# Appendix: Reading a ring of band extrema or nodes from density-of-states data

## 1. Models, conventions and task

Two band models are treated: model R, posed for bulk BiTeI, and model N, posed for the nodal ring of Ca$_3$P$_2$. The data below are made for this exercise and rounded as data are. What is inferred from them describes the models, not the compounds.

The density of states $g$ is counted per volume and energy and includes all spin states. The wave vector has the in-plane length $k$ and the axial component $k_z$. The elementary charge $e$ is positive, and occupation is that at zero temperature.

**Model R** has the Hamiltonian

$$H=\frac{\hbar^2k^2}{2m_1}+\frac{\hbar^2k_z^2}{2m_2}+\alpha\,(k_x\sigma_y-k_y\sigma_x),\qquad \alpha>0 .$$

The square of $k_x\sigma_y-k_y\sigma_x$ is $k^2$ times the unit matrix, so the last term has the eigenvalues $\pm\alpha k$. With

$$k_0=\frac{m_1\alpha}{\hbar^2},\qquad E_R=\frac{\hbar^2k_0^2}{2m_1}=\frac{\alpha k_0}{2},$$

and the energy $\varepsilon$ measured from the band minimum, the two branches are

$$\varepsilon_\mp=\frac{\hbar^2(k\mp k_0)^2}{2m_1}+\frac{\hbar^2k_z^2}{2m_2}.$$

The minimum is a ring of radius $k_0$, and the branches cross at $k=k_z=0$ at the energy $E_R$. Each branch is nondegenerate.

**Model N** has two bands, each twofold degenerate in spin, at

$$E=\pm\hbar\sqrt{v_1^2(k-k_0)^2+v_2^2k_z^2},$$

with $E$ measured from the ring of nodes. Its radius is again called $k_0$.

For each model the data comprise the electron density $n$, two readings of $g$, and the quantum-oscillation frequencies $F_+>F_-$ of the two circular orbits at $k_z=0$, with the field along the axis. In model R, $n$ counts all electrons in the two branches, and the Fermi level is given to lie below the crossing. In model N, $n$ counts the electrons in the upper band. Errors are independent standard deviations, and the energies of the readings are taken as free of error.

| Quantity | Model R | Model N |
|---|---|---|
| $F_+$ (T) | 201 ± 2 | 1790 ± 10 |
| $F_-$ (T) | 15.8 ± 0.4 | 915 ± 10 |
| $n$ (cm$^{-3}$) | 7.0 × 10¹⁸ ± 2 × 10¹⁷ | 5.3 × 10¹⁹ ± 10¹⁸ |
| lower energy $\varepsilon_a$ or $E_a$ (meV) | 20 | 50 |
| $g_a$ (eV$^{-1}$ nm$^{-3}$) | 0.232 ± 0.008 | 0.54 ± 0.02 |
| upper energy $\varepsilon_b$ or $E_b$ (meV) | 60 | 150 |
| $g_b$ (eV$^{-1}$ nm$^{-3}$) | 0.236 ± 0.008 | 1.58 ± 0.02 |

One further reading in model R, $g=$ 0.305 ± 0.010 eV$^{-1}$ nm$^{-3}$ at $\varepsilon=$ 300 meV, is held back as a check.

**Task.** Find the codimension of the extremum or node, then $k_0,m_1,m_2,\alpha$ and $E_R$ for model R and $k_0,v_1,v_2$ for model N, with their errors.

## 2. The exponent gives the codimension

Let a band edge or node lie on a smooth manifold of codimension $p$, meaning that $p$ components of the wave vector point away from it. Let the energy distance grow as the power $r$ of the transverse distance, with bounded transverse level surfaces. The transverse volume enclosed at energy $\varepsilon$ then scales as $\varepsilon^{p/r}$, and its derivative gives, to leading order near the edge or node,

$$g\propto\varepsilon^{\eta},\qquad \eta=\frac pr-1 .$$

Two readings determine

$$\eta=\frac{\ln(g_b/g_a)}{\ln(\varepsilon_b/\varepsilon_a)},\qquad
\delta\eta=\frac{\delta g\,\sqrt{g_a^{-2}+g_b^{-2}}}{\ln(\varepsilon_b/\varepsilon_a)},$$

where $\delta g$ is the common error of the readings. Model R has $r=2$, and its data give $\eta=$ 0.02 ± 0.04, hence $p=2(\eta+1)=$ 2.03 ± 0.09. Model N has $r=1$, and its data give $\eta=$ 0.98 ± 0.04, hence $p=\eta+1=$ 1.98 ± 0.04. Both agree with $p=2$ within one error, and every other integer is more than five errors away. A line in three dimensions has this codimension.

## 3. Densities of states

**One layer.** Drop $k_z$ from model R. For $\varepsilon<E_R$ the occupied region is an annulus between $k_0-q$ and $k_0+q$, with $q=\sqrt{2m_1\varepsilon}/\hbar$. It holds $k_0q/\pi$ states per area, so

$$g_{2D}=\frac{k_0}{\pi\hbar}\sqrt{\frac{m_1}{2\varepsilon}}=\frac{m_1}{\pi\hbar^2}\sqrt{\frac{E_R}{\varepsilon}}\qquad(0<\varepsilon<E_R).$$

For $\varepsilon>E_R$ the branches fill discs of radii $q+k_0$ and $q-k_0$. They hold $(q^2+k_0^2)/(2\pi)$ states per area, and

$$g_{2D}=\frac{m_1}{\pi\hbar^2}\qquad(\varepsilon>E_R).$$

The codimension here is 1, and the exponent at the edge is $-1/2$.

**Bulk model R.** Below the crossing the occupied region is a solid torus with an elliptical cross-section of semi-axes $q$ and $\kappa=\sqrt{2m_2\varepsilon}/\hbar$. Since $q<k_0$, the cross-section does not reach the axis, and Pappus's theorem gives the volume $2\pi k_0\cdot\pi q\kappa$. Division by $(2\pi)^3$ yields

$$n(\varepsilon)=\frac{k_0q\kappa}{4\pi}=\frac{k_0\sqrt{m_1m_2}}{2\pi\hbar^2}\,\varepsilon,\qquad
g_0=\frac{k_0\sqrt{m_1m_2}}{2\pi\hbar^2}.$$

The density of states steps from zero to $g_0$ at the edge and stays there up to $E_R$.

**Model N.** The semi-axes are now $q=E/(\hbar v_1)$ and $\kappa=E/(\hbar v_2)$, and spin doubles the count. For $0<E<\hbar v_1k_0$,

$$n(E)=\frac{k_0E^2}{2\pi\hbar^2v_1v_2},\qquad g=sE,\qquad s=\frac{k_0}{\pi\hbar^2v_1v_2}.$$

With the ring length $L=2\pi k_0$ this is $LE/(4\pi^2\hbar^2v_1v_2)$ for each spin. The lower band gives the same with $|E|$.

## 4. Inference for model R

Onsager's relation for semiclassical orbits connects a frequency with the area $\pi k_\pm^2$ of its orbit:

$$\pi k_\pm^2=\frac{2\pi eF_\pm}{\hbar},\qquad k_\pm=\sqrt{\frac{2eF_\pm}{\hbar}} .$$

Below the crossing the orbits have the radii $k_\pm=k_0\pm q$, where $q$ is taken at the Fermi level. Hence

$$k_0=\frac{k_++k_-}{2},\qquad q=\frac{k_+-k_-}{2},\qquad k_0q=\frac{e(F_+-F_-)}{2\hbar}.$$

The frequencies give $k_0=$ 0.500 nm$^{-1}$ and $q=$ 0.281 nm$^{-1}$. The plateau height is the mean $g_0=(g_a+g_b)/2=$ 0.234 eV$^{-1}$ nm$^{-3}$. Because $g$ is constant below the crossing, the Fermi energy is $\varepsilon_F=n/g_0=$ 29.9 meV. The remaining parameters follow from $\varepsilon_F=\hbar^2q^2/(2m_1)$ and from the formula for $g_0$:

$$m_1=\frac{\hbar^2q^2g_0}{2n},\qquad
E_R=\frac{n}{g_0}\,\frac{k_0^2}{q^2},\qquad
\alpha=\frac{2E_R}{k_0},\qquad
m_2=\frac{8\pi^2\hbar^2ng_0}{(k_0q)^2}.$$

**Errors.** Let $\phi_\pm$, $\nu$ and $\gamma$ be small relative changes of $F_\pm$, $n$ and $g_0$. From $\delta\ln k_\pm=\phi_\pm/2$,

$$\delta\ln k_0=\frac{k_+\phi_++k_-\phi_-}{4k_0},\qquad
\delta\ln q=\frac{k_+\phi_+-k_-\phi_-}{4q}.$$

Insertion into the four results gives

$$\delta\ln m_1=\gamma-\nu+2\,\delta\ln q,$$

$$\delta\ln E_R=\nu-\gamma+\frac{k_+k_-}{2k_0q}(\phi_--\phi_+),$$

$$\delta\ln\alpha=\delta\ln E_R-\delta\ln k_0,$$

$$\delta\ln m_2=\nu+\gamma-2\,\frac{F_+\phi_+-F_-\phi_-}{F_+-F_-}.$$

To first order, the squared relative error of each result is the sum of the squares of its coefficients times the squared relative errors of the independent data. Terms in the same datum are combined before squaring. The mean of two readings has the relative error $\delta g/(\sqrt2\,g_0)$.

| Parameter | Value | Relative error |
|---|---|---|
| $k_0$ (nm$^{-1}$) | 0.500 ± 0.002 | 0.48% |
| $m_1/m_e$ | 0.101 ± 0.004 | 4.1% |
| $m_2/m_e$ | 0.50 ± 0.02 | 4.3% |
| $\alpha$ (eV nm) | 0.379 ± 0.015 | 4.1% |
| $E_R$ (meV) | 95 ± 4 | 4.1% |

Here $m_e$ is the free-electron mass. The inferred $E_R$ lies above both readings used for the plateau, as their averaging requires.

The masses share errors. Their product contains $g_0$ and $k_0$ but not $n$, so $\sqrt{m_1m_2}=2\pi\hbar^2g_0/k_0$ has a relative error of 2.5%, smaller than that of either mass. For $E_R$, the coefficient of $\phi_--\phi_+$ equals $(k_0^2-q^2)/(2k_0q)$. It grows as $k_0/(2q)$ when $q\to0$: at fixed relative errors of the frequencies, a low filling determines $E_R$ poorly.

## 5. The held-back reading

Above the crossing, the bulk density of states is the integral of $g_{2D}(\varepsilon-\hbar^2k_z^2/2m_2)$ over $dk_z/(2\pi)$. With $x=\varepsilon/E_R>1$ and $u=\hbar k_z/\sqrt{2m_2E_R}$,

$$\frac{g}{g_0}=\frac2\pi\left[\int_0^{\sqrt{x-1}}du+\int_{\sqrt{x-1}}^{\sqrt x}\frac{du}{\sqrt{x-u^2}}\right]
=\frac2\pi\left[\sqrt{x-1}+\arcsin\frac1{\sqrt x}\right].$$

At $x=1$ the right side is 1, so the curve joins the plateau. At the energy of the held-back reading $x=$ 3.17, and the prediction is 0.308 eV$^{-1}$ nm$^{-3}$. The reading differs from it by less than the reading's own error, whereas it exceeds the plateau height by more than five such errors.

Integrating $g_{2D}$ over $k_z$ continues the plateau above the crossing, and the plot shows the resulting $g(\varepsilon)$ of bulk model R together with the three readings, with $g_0=$ 0.234 eV$^{-1}$ nm$^{-3}$ and $E_R=$ 95 meV held fixed. The curve is flat up to $E_R$ and then rises without a jump. The two readings that set $g_0$ lie on either side of the plateau, and the held-back one lies close to the rising part.

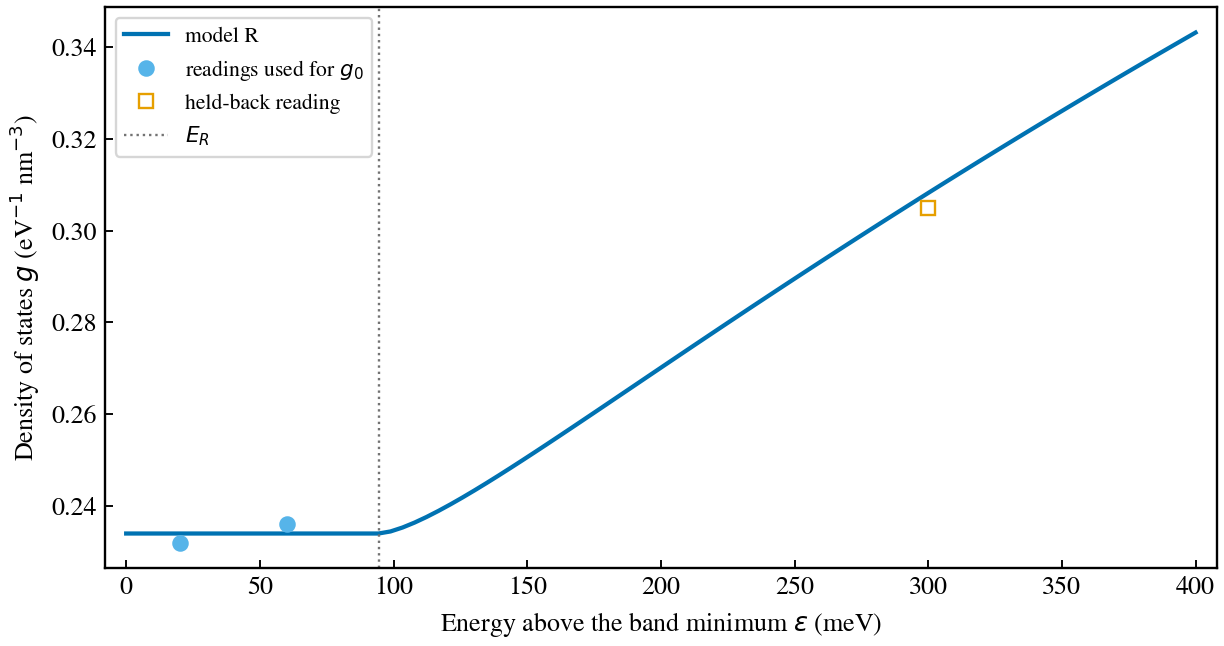

The inferred values also fix a two-dimensional channel with the same $m_1$ and $\alpha$ and with $k_z$ removed. Integrating $g_{2D}$ from the edge to the crossing gives the sheet density at which the Fermi level reaches $E_R$:

$$n_{2D}=\frac{2m_1E_R}{\pi\hbar^2}=\frac{k_0^2}{\pi}.$$

For this model channel it is 7.97 × 10¹² cm$^{-2}$.

## 6. Inference for model N

At $k_z=0$ two circles exist if $q<k_0$, while for $q>k_0$ one remains. The two frequencies therefore again give $k_\pm=k_0\pm q$, with $q=E_F/(\hbar v_1)$. The slope is taken as

$$s=\frac{g_a+g_b}{E_a+E_b},\qquad \delta s=\frac{\sqrt2\,\delta g}{E_a+E_b},$$

which gives $s=$ 10.6 eV$^{-2}$ nm$^{-3}$. From $n=sE_F^2/2$ and the formula for $s$,

$$E_F=\sqrt{\frac{2n}{s}},\qquad \hbar v_1=\frac{E_F}{q},\qquad
\hbar v_2=\frac{k_0q}{\pi sE_F}=\frac{k_0q}{\pi\sqrt{2ns}} .$$

The Fermi energy is 100 meV. With $\sigma$ the relative change of $s$, the changes of the velocities are

$$\delta\ln v_1=\frac{\nu-\sigma}{2}-\delta\ln q,\qquad
\delta\ln v_2=-\frac{\nu+\sigma}{2}+\frac{F_+\phi_+-F_-\phi_-}{F_+-F_-}.$$

| Parameter | Value | Relative error |
|---|---|---|
| $k_0$ (nm$^{-1}$) | 2.000 ± 0.006 | 0.28% |
| $\hbar v_1$ (eV nm) | 0.301 ± 0.006 | 2.0% |
| $\hbar v_2$ (eV nm) | 0.200 ± 0.004 | 2.0% |

Both readings of $g$ and the Fermi energy lie below $\hbar v_1k_0$, where the linear law was derived. The ring length is $L=2\pi k_0=$ 12.6 nm$^{-1}$.

The two rings have the same codimension but different powers $r$. This sets how density errors carry through: a relative error in $n$ or in the height $g_0$ enters the masses of model R in full, while one in $n$ or in the slope $s$ enters the velocities of model N by half.